\section*{Lifetime of a straight-sided cone on an eroding plane}

\textbf{Lecturer:} These conventions hold throughout. A uniform ion beam travels vertically downward. Its flux $J$ counts ions per unit time through unit area perpendicular to the beam. The solid has uniform atomic density $n$. The angle of incidence $\theta$ lies between the reversed beam and the outward surface normal, so a horizontal plane has $\theta=0$. The yield $Y(\theta)$ is the number of atoms removed per arriving ion, and it depends on the local angle alone. Redeposition and the impacts of reflected ions are neglected.

\subsection*{Problem 1: How fast does an inclined face sink?}

\textbf{Lecturer:} Find the speed of a flat face along its normal, and the speed at which its height falls at a fixed horizontal position.

\textbf{Solution.}

\textbf{Student:} A tilted face catches fewer ions per unit of its own area. Shouldn't a factor $\cos\theta$ slow its descent?

\textbf{Lecturer:} The factor enters the normal speed. Unit area of the face intercepts $J\cos\theta$ ions per unit time and loses $J\cos\theta\,Y(\theta)$ atoms. Each atom occupies the volume $1/n$, so
\begin{equation}
v_n=\frac{J}{n}\,Y(\theta)\cos\theta .
\end{equation}
Now follow a vertical line. When the face moves a distance $\delta$ along its normal, its intersection with that line drops by $\delta/\cos\theta$. The vertical speed is therefore
\begin{equation}
v_z=\frac{v_n}{\cos\theta}=\frac{J}{n}\,Y(\theta).
\end{equation}

\textbf{Student:} So the cosine cancels, and the angle acts on the height through the yield alone.

\subsection*{Problem 2: When does the cone meet the plane?}

\textbf{Lecturer:} A circular cone of initial height $H$ stands on a horizontal plane. Its sides meet the beam at incidence $\theta$, with $0<\theta<\pi/2$ and $Y(\theta)>Y(0)$. Assume for now that its tip and its foot stay sharp. Find its height $h(t)$ and its lifetime $\tau$.

\textbf{Solution.}

\textbf{Student:} The tip sinks at $JY(\theta)/n$. Why isn't the lifetime $H$ divided by that speed?

\textbf{Lecturer:} Because the plane sinks too, at $JY(0)/n$. The height of the cone is measured from the moving plane, so
\begin{equation}
\frac{dh}{dt}=-\frac{J}{n}\,[Y(\theta)-Y(0)] .
\end{equation}
The right side is constant. Integrating from $h(0)=H$ to $h(\tau)=0$ gives
\begin{equation}
h(t)=H\left(1-\frac{t}{\tau}\right),\qquad
\tau=\frac{nH}{J\,[Y(\theta)-Y(0)]} .
\end{equation}

\textbf{Student:} And what keeps the angle fixed while this happens?

\textbf{Lecturer:} Every point of the side has the same incidence, hence the same vertical speed. The side moves parallel to itself, and the base radius is $h(t)/\tan\theta$ at each instant. The cone shrinks at constant shape.

\textbf{Student:} I'd like a check that doesn't follow the tip.

\textbf{Lecturer:} Use the volume above the moving plane. The side, seen from above, covers the area $\pi h^2/\tan^2\theta$, and over this area it approaches the plane at the speed $J[Y(\theta)-Y(0)]/n$. The volume lost by time $\tau$ is
\begin{equation}
\int_0^\tau \frac{\pi h(t)^2}{\tan^2\theta}\,
\frac{J}{n}[Y(\theta)-Y(0)]\,dt
=\frac{\pi H^3}{3\tan^2\theta},
\end{equation}
which is the initial volume of the cone.

\subsection*{Problem 3: Do the tip and the foot stay sharp?}

\textbf{Lecturer:} Let $p=\tan\theta'$ be the downward slope of a face with incidence $\theta'$, and write $y(p)=Y(\theta')$. The cone's side has slope $p_0=\tan\theta$. Find conditions on $y(p)$ for $0<p<p_0$ under which a slight rounding of either corner does not grow.

\textbf{Solution.}

\textbf{Student:} A perfectly sharp corner contains no intermediate slopes. Why should their yields matter?

\textbf{Lecturer:} A slight rounding contains all of them. Treat the rounding as narrow conical strips, each moving by the law of Problem 1. At the foot, the slope decreases outward, so the surface is the upper envelope of the strips. At the tip, the slope increases outward, so the surface is their lower envelope. We take these envelope rules as premises of the motion.

Start with the foot. Let $R=H/p_0$ be the initial base radius and $r$ the distance from the axis. In the limit of zero initial width, a strip of slope $p$ passes through the foot circle $r=R$. Measured from the moving plane, the heights of strip and side are
\begin{align}
z_p&=p(R-r)-\frac{J}{n}[y(p)-y(0)]\,t,\\
z_{p_0}&=p_0(R-r)-\frac{J}{n}[y(p_0)-y(0)]\,t .
\end{align}
The side meets the plane where $z_{p_0}=0$. At that radius the strip has the height
\begin{equation}
z_p=\frac{J\,t}{n}\left\{\frac{p}{p_0}[y(p_0)-y(0)]-[y(p)-y(0)]\right\}.
\end{equation}
If this is positive, the strip emerges above the corner and widens. The foot stays sharp if
\begin{equation}
\frac{y(p)-y(0)}{p}\;\ge\;\frac{y(p_0)-y(0)}{p_0}
\qquad(0<p<p_0).
\end{equation}

\textbf{Student:} Does the tip obey the same inequality?

\textbf{Lecturer:} No, because there the lower face survives. A cap of slope $p$ that starts at the tip sinks on the axis at $Jy(p)/n$, while the side's own tip sinks at $Jy(p_0)/n$. The cap cuts into the cone if it sinks faster. The tip stays sharp if
\begin{equation}
y(p)\le y(p_0)\qquad(0<p<p_0).
\end{equation}
Under both conditions the lifetime of Problem 2 holds without assuming sharp corners separately.

\subsection*{Problem 4: What if the yield starts flat?}

\textbf{Student:} Suppose the yield is smooth in the tilt and has zero slope at normal incidence. Isn't $Y(\theta)>Y(0)$ enough then?

\textbf{Lecturer:} Test it with the model law $y(p)=y(0)+a p^2$, where $a>0$ and $0\le p\le p_0$. Find the height on the axis.

\textbf{Solution.}

\textbf{Lecturer:} This yield increases with $p$, so the tip condition holds. The foot condition would require $ap\ge ap_0$, which is false for every $p<p_0$. Strips therefore spread from the foot toward the axis. From Problem 2, $J\tau/n=H/(ap_0^2)=R/(ap_0)$. On the axis the strip of slope $p$ stands above the plane by
\begin{equation}
z_p(0,t)=R\left(p-\frac{p^2}{p_0}\frac{t}{\tau}\right).
\end{equation}
The surface is the highest of these. The unconstrained maximum lies at $p=p_0\tau/(2t)$, which enters the permitted range when $t\ge\tau/2$. Hence
\begin{equation}
h(t)=
\begin{cases}
H(1-t/\tau), & t\le\tau/2,\\[2pt]
H\tau/(4t), & t\ge\tau/2 .
\end{cases}
\end{equation}

\textbf{Student:} At $t=\tau$ that leaves $H/4$ instead of zero!

\textbf{Lecturer:} Yes, and under this law the height stays positive at every finite time. The inequality $Y(\theta)>Y(0)$ makes a sharp cone shrink, but it does not keep the foot sharp. More generally, a yield with $dy/dp=0$ at $p=0$ makes the left side of the foot condition tend to zero as $p\to0$, while the right side is positive. Such a yield violates the condition.

The two curves coincide until $t=\tau/2$ and then separate: the one for a sharp foot runs straight to zero at $t=\tau$, while the one for a foot free to round flattens into a long tail. Both show the height on the axis under the model law $y(p)=y(0)+ap^2$, in units of $H$ and against $t/\tau$, so they hold for any fixed $a$, $p_0$ and $J/n$.

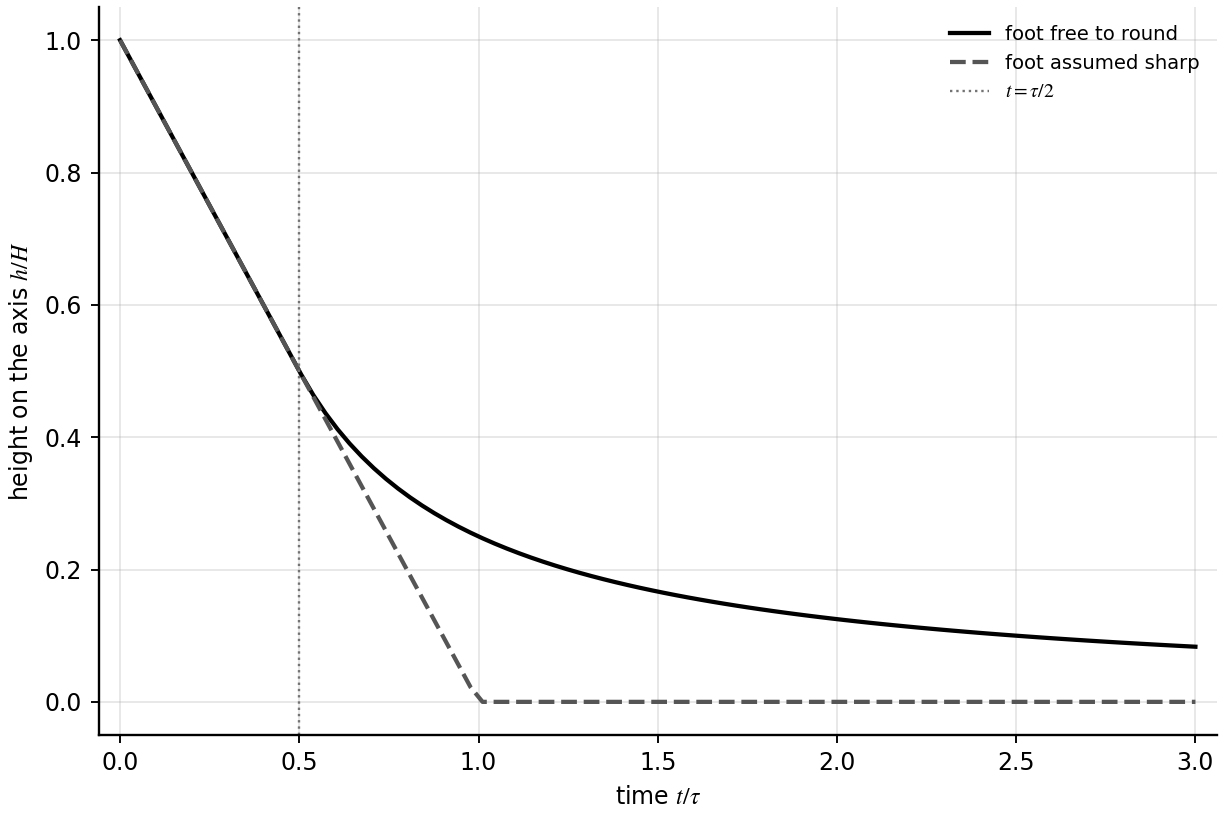

\subsection*{Problem 5: Conical asperities during ion milling}

\textbf{Lecturer:} A model metal film carries two well-separated conical asperities, each 100 nm high. Their sides have incidence angles of 60 and 45 degrees. The film below their bases is 400 nm thick. A vertical beam of singly charged ions delivers 5 A/m$^2$, measured perpendicular to the beam. The model has an assumed atomic density of 60 nm$^{-3}$ and the assumed yield law
\begin{equation}
Y(\theta)=Y_0(1+b\sin\theta),
\end{equation}
with assumed parameters $Y_0=2$ and $b=1$, used from normal incidence up to the steeper side. Find both lifetimes, the loss of the surrounding plane, and the heights left after 60 s.

\textbf{Solution.}

\textbf{Student:} Before inserting numbers, shouldn't we test the corners?

\textbf{Lecturer:} Yes. The assumed yield increases with $\theta$, so the tip condition holds. For the foot, $\sin\theta'=p\cos\theta'$ gives
\begin{equation}
\frac{y(p)-y(0)}{p}=bY_0\cos\theta'=\frac{bY_0}{\sqrt{1+p^2}} .
\end{equation}
This decreases with $p$, so its value at every $p<p_0$ exceeds its value at $p_0$. Both corners stay sharp for both cones.

\textbf{Student:} The beam is specified by a current density $j$, though, not by $J$.

\textbf{Lecturer:} Each ion carries one elementary charge $e$, so $J=j/e=31.2$ ions per nm$^2$ and second. The lifetime becomes
\begin{equation}
\tau=\frac{nH}{J\,bY_0\sin\theta}.
\end{equation}
During this time the plane recedes by
\begin{equation}
D=\frac{J Y_0}{n}\,\tau=\frac{H\,Y(0)}{Y(\theta)-Y(0)}=\frac{H}{b\sin\theta}.
\end{equation}
The height left at the stated time follows from $h=H(1-t/\tau)$.

\begin{center}
\begin{tabular}{lcc}
\hline
Incidence on the side (degrees) & 60 & 45\\
Yield $Y(\theta)$ (atoms per ion) & 3.73 & 3.41\\
Lifetime $\tau$ (s) & 111 & 136\\
Recession $D$ of the plane (nm) & 115 & 141\\
Height after 60 s (nm) & 45.9 & 55.9\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} The less steep cone lasts longer, although both start at the same height?

\textbf{Lecturer:} Its yield exceeds that of the plane by less, so the gap between tip and plane closes more slowly. It also costs more film, because $D$ is proportional to $\tau$ at fixed beam and material parameters.

\textbf{Student:} Could I double the current to save film?

\textbf{Lecturer:} Doubling $J$ halves $\tau$, but $J$ cancels from $D$. At fixed yields the plane loses the same thickness. Both values of $D$ are smaller than the film thickness below the bases, so in this model both asperities vanish before the surrounding film is milled through.